# Peak temperature of a metallic filament from its voltage, end temperature and Lorenz number

## Statement

**Peak temperature.** A metallic filament carries a steady current between two ends held at the temperature $T_0$, with the voltage $V>0$ between them. If its thermal conductivity $\kappa$ and electrical conductivity $\sigma$ obey the Wiedemann-Franz law $\kappa=L_z\sigma T$ with a constant Lorenz number $L_z$, and no heat or current leaves through its side, the highest temperature in it is given by

$$T_{\max}^2=T_0^2+\frac{V^2}{4L_z}. \tag{1}$$

Neither the length nor the shape of the filament enters.

**Inverse problem.** A Ni-rich filament in a NiO cell is taken as such a conductor. Unipolar reset is modelled as starting when $T_{\max}$ reaches a fixed temperature $T_r$. The unknowns are $L_z$ and $T_r$. The data are reset voltages $V_i$ at $n$ temperatures $T_i$ of the filament's ends. With

$$x_i=T_i^2,\quad y_i=V_i^2,\quad \bar x=\frac1n\sum_i x_i,\quad \bar y=\frac1n\sum_i y_i,\quad d_i=x_i-\bar x,\quad S=\sum_i d_i^2,$$

the unweighted least-squares line through the points $(x_i,y_i)$ gives

$$b=-\frac1S\sum_i d_i y_i,\qquad L_z=\frac b4,\qquad T_r^2=\bar x+\frac{\bar y}{b}. \tag{2}$$

**Errors.** Let the voltages have independent errors of zero mean and standard deviation $u$. To first order in these errors the standard uncertainties are

$$u(L_z)=\frac{u}{2S}\Big(\sum_i d_i^2V_i^2\Big)^{1/2},\qquad u(T_r)=\frac{u}{4L_zT_r}\Big(\sum_i k_i^2V_i^2\Big)^{1/2}, \tag{3}$$

$$k_i=\frac1n+\frac{(T_r^2-\bar x)\,d_i}{S},$$

and the correlation coefficient of the two results is

$$r=-\frac{\sum_i d_ik_iV_i^2}{\big(\sum_i d_i^2V_i^2\;\sum_i k_i^2V_i^2\big)^{1/2}}. \tag{4}$$

## Data

The readings below are made for this exercise and rounded to the millivolt. Each $V_i$ is the voltage between the filament's ends just before reset, with the drops in leads and electrodes already subtracted. The standard uncertainty of each voltage is $u=$ 1 mV, rounding included. The temperatures $T_i$ are at first taken as free of error.

| Run | $T_i$ (K) | $V_i$ (mV) |
|---|---|---|
| 1 | 200 | 229 |
| 2 | 250 | 223 |
| 3 | 300 | 218 |
| 4 | 350 | 210 |
| 5 | 400 | 200 |
| 6 | 450 | 190 |

**Problem.** Find $L_z$ and $T_r$ with their standard uncertainties, and predict the reset voltage when the ends are at 500 K.

## Proof of the peak temperature

**Premises.** The conductivity $\sigma>0$ is a scalar and may depend on position and temperature. Thermoelectric effects are left out of the model. Each end is an equipotential, with $\phi=0$ on one and $\phi=V$ on the other. The filament is connected. Conservation of charge and of energy in the steady state then read

$$\nabla\cdot(\sigma\nabla\phi)=0,\qquad \nabla\cdot(L_z\sigma T\,\nabla T)+\sigma|\nabla\phi|^2=0. \tag{5}$$

On the side, the normal components of $\nabla\phi$ and $\nabla T$ vanish.

**A conserved combination.** Define

$$w=\frac{L_z}{2}T^2-\frac12\phi(V-\phi).$$

Its gradient, multiplied by $\sigma$, is

$$\sigma\nabla w=L_z\sigma T\,\nabla T-\frac V2\,\sigma\nabla\phi+\phi\,\sigma\nabla\phi .$$

Take the divergence. By (5) the first term gives $-\sigma|\nabla\phi|^2$ and the second gives zero. The third gives $\sigma|\nabla\phi|^2+\phi\,\nabla\cdot(\sigma\nabla\phi)=\sigma|\nabla\phi|^2$. Hence

$$\nabla\cdot(\sigma\nabla w)=0 .$$

On both ends $\phi(V-\phi)=0$, so $w$ has the same value $w_0=L_zT_0^2/2$ there. On the side, the normal component of $\nabla w$ is zero. Multiply the last equation by $w-w_0$ and integrate over the filament's volume. The surface term vanishes on the ends and on the side, which leaves

$$\int\sigma|\nabla w|^2\,\mathrm d^3r=0 .$$

Since $\sigma>0$, $w$ is constant and equals $w_0$. Therefore

$$T^2=T_0^2+\frac{\phi(V-\phi)}{L_z}. \tag{6}$$

**The maximum.** The identity

$$\phi(V-\phi)=\frac{V^2}{4}-\Big(\phi-\frac V2\Big)^2$$

shows that $T$ is highest where $\phi=V/2$. Such a point exists because $\phi$ runs continuously from 0 to $V$ through the connected filament. Inserting $\phi=V/2$ in (6) gives (1). The shape and $\sigma$ determine where this point lies, but not its temperature. $\square$

## Proof of the inversion

At reset $T_{\max}=T_r$, so (1) becomes

$$y_i=b\,(T_r^2-x_i),\qquad b=4L_z. \tag{7}$$

The squared reset voltage falls linearly with the squared temperature of the ends. One temperature gives one equation for two unknowns and leaves a whole curve of pairs $(L_z,T_r)$. Two different temperatures fix the line.

For more than two points, write the line as $y=A-bx$ and minimise $\sum_i(y_i-A+bx_i)^2$. The derivative with respect to $A$ gives $A=\bar y+b\bar x$. The sum to be minimised is then $\sum_i(y_i-\bar y+b\,d_i)^2$. Its derivative with respect to $b$ vanishes when

$$\sum_i d_i(y_i-\bar y)+bS=0 .$$

Because $\sum_i d_i=0$, the term with $\bar y$ drops out, and $b$ takes the form in (2). By (7) the line reaches $y=0$ at $x=T_r^2$, so $T_r^2=A/b=\bar x+\bar y/b$. $\square$

Thus $T_r$ is the temperature of the ends at which the extrapolated reset voltage vanishes.

## Proof of the error formulas

An error $\delta V_i$ changes $y_i$ by $\delta y_i=2V_i\,\delta V_i$ to first order. The slope in (2) is linear in the $y_i$, so

$$\delta b=-\frac1S\sum_i d_i\,\delta y_i,\qquad \delta L_z=-\frac{1}{2S}\sum_i d_iV_i\,\delta V_i. \tag{8}$$

For the reset temperature, differentiate $T_r^2=\bar x+\bar y/b$ at fixed $x_i$:

$$2T_r\,\delta T_r=\frac{\delta\bar y}{b}-\frac{\bar y}{b^2}\,\delta b .$$

Insert $\bar y/b=T_r^2-\bar x$ and (8) for $\delta b$:

$$2T_r\,\delta T_r=\frac1b\sum_i\Big[\frac1n+\frac{(T_r^2-\bar x)d_i}{S}\Big]\delta y_i=\frac1b\sum_i k_i\,\delta y_i .$$

With $b=4L_z$ this is

$$\delta T_r=\frac{1}{4L_zT_r}\sum_i k_iV_i\,\delta V_i. \tag{9}$$

For independent errors of variance $u^2$, the mean squares of (8) and (9) give (3). The mean of their product is

$$\langle\delta L_z\,\delta T_r\rangle=-\frac{u^2}{8SL_zT_r}\sum_i d_ik_iV_i^2 ,$$

and division by $u(L_z)\,u(T_r)$ gives (4). $\square$

## Solution

**Parameters.** The sums over the six runs give $\bar x=$ 1.13 × 10⁵ K², $\bar y=$ 0.0450 V² and $b=$ 1.00 × 10⁻⁷ V²/K². Equations (2) to (4) then yield:

| Quantity | Value | Standard uncertainty |
|---|---|---|
| $L_z$ (V²/K²) | 2.51 × 10⁻⁸ | 7.6 × 10⁻¹⁰ |
| $T_r$ (K) | 749 | 9.0 |

The correlation coefficient is $r=$ −0.992. A data error that raises the inferred $L_z$ therefore tends to lower the inferred $T_r$.

**Residuals.** The fitted voltage is $2[L_z(T_r^2-T_i^2)]^{1/2}$. The measured voltage minus the fitted one is, in runs 1 to 6: 0.29, -0.71, 0.55, 0.19, -0.63 and 0.31 mV. Each is smaller in magnitude than $u$.

The squared end temperature $T_0^2$ is the horizontal axis of the plot, which shows the squared readings and the line (7) with the fitted values $L_z=$ 2.51 × 10⁻⁸ V²/K² and $T_r=$ 749 K held fixed. The readings lie close to the line. Its zero, which gives $T_r^2$, is reached only by extrapolating well beyond the last reading.

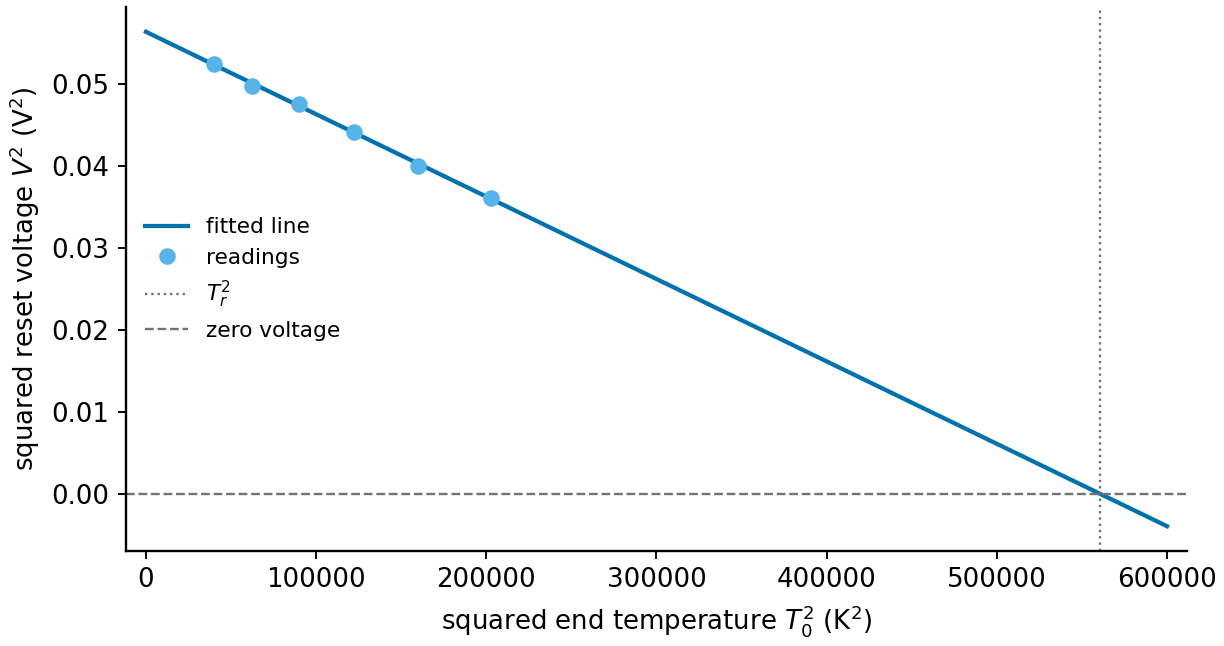

**Comparison with the Sommerfeld value.** For degenerate electrons scattered elastically, the electronic Lorenz number is

$$L_S=\frac{\pi^2k_B^2}{3e^2},$$

which equals 2.44 × 10⁻⁸ V²/K². The inferred $L_z$ differs from it by 0.90 standard uncertainties. These data therefore do not separate the two values at the level of one standard uncertainty.

**Prediction.** For ends at the temperature $T_*$, (7) gives $V_*=2[L_z(T_r^2-T_*^2)]^{1/2}$. The fitted line can also be written $V_*^2=\bar y-b(T_*^2-\bar x)$. Its first-order change, with (8), gives

$$u(V_*)=\frac{u}{V_*}\Big(\sum_i m_i^2V_i^2\Big)^{1/2},\qquad m_i=\frac1n+\frac{(T_*^2-\bar x)d_i}{S}.$$

At 500 K the predicted reset voltage is 177 mV with a standard uncertainty of 1.2 mV. If $L_z$ and $T_r$ were treated as uncorrelated, the same calculation would give 4.7 mV. The correlation must therefore be reported along with the two uncertainties.

## Errors shared by all runs

**Voltage scale.** Suppose every voltage is read too large by the same factor $1+g$. Then all $y_i$, and with them $\bar y$ and $b$, grow by $(1+g)^2$. By (2), $L_z$ grows by $(1+g)^2$, while $\bar y/b$ and $T_r$ stay unchanged. The reset temperature needs no absolute calibration of the voltage scale.

**Temperature offset.** Suppose the ends are at $T_i$ but are recorded as $T_i+\delta$. The recorded $x_i$ is then too large by $2T_i\delta$ to first order. By (7), a point shifted in this way lies above the true line by $\delta y_i=2bT_i\delta$ at its recorded $x_i$. Inserting this in the first-order expressions for $\delta b$ and $\delta T_r$ gives

$$\frac{\delta L_z}{L_z}=-\frac{2\delta}{S}\sum_i d_iT_i,\qquad \delta T_r=\frac{\delta}{T_r}\sum_i k_iT_i .$$

For the present temperatures and the fitted $T_r$, each kelvin of positive offset lowers $L_z$ by 0.304 percent and raises $T_r$ by 1.34 K. The offset of the recorded temperature is thus amplified in the inferred reset temperature. If the ends are warmer than recorded, $\delta$ is negative and both shifts change sign.

## Reset temperature with the Lorenz number fixed

If $L_z=L_S$ is adopted as a premise, one unknown remains. Averaging (7) over the runs gives

$$T_{r,S}^2=\bar x+\frac{\bar y}{4L_S},\qquad u(T_{r,S})=\frac{u}{4nL_ST_{r,S}}\Big(\sum_iV_i^2\Big)^{1/2}.$$

The uncertainty follows from $2T_{r,S}\,\delta T_{r,S}=\delta\bar y/(4L_S)$ and $\delta\bar y=(2/n)\sum_iV_i\,\delta V_i$. The data give $T_{r,S}=$ 757 K with a standard uncertainty of 1.2 K from the voltages. This is smaller than $u(T_r)$ of the two-parameter fit.

The smaller uncertainty is conditional on the adopted Lorenz number. A relative error $\varepsilon$ in that number changes the result to first order by

$$\delta T_{r,S}=-\varepsilon\,\frac{T_{r,S}^2-\bar x}{2T_{r,S}} .$$

A Lorenz number too large by 1 percent lowers the inferred reset temperature by 3.04 K. This shift exceeds the standard uncertainty from the voltages. The two-parameter fit avoids the premise on $L_z$ and pays for it with the larger $u(T_r)$.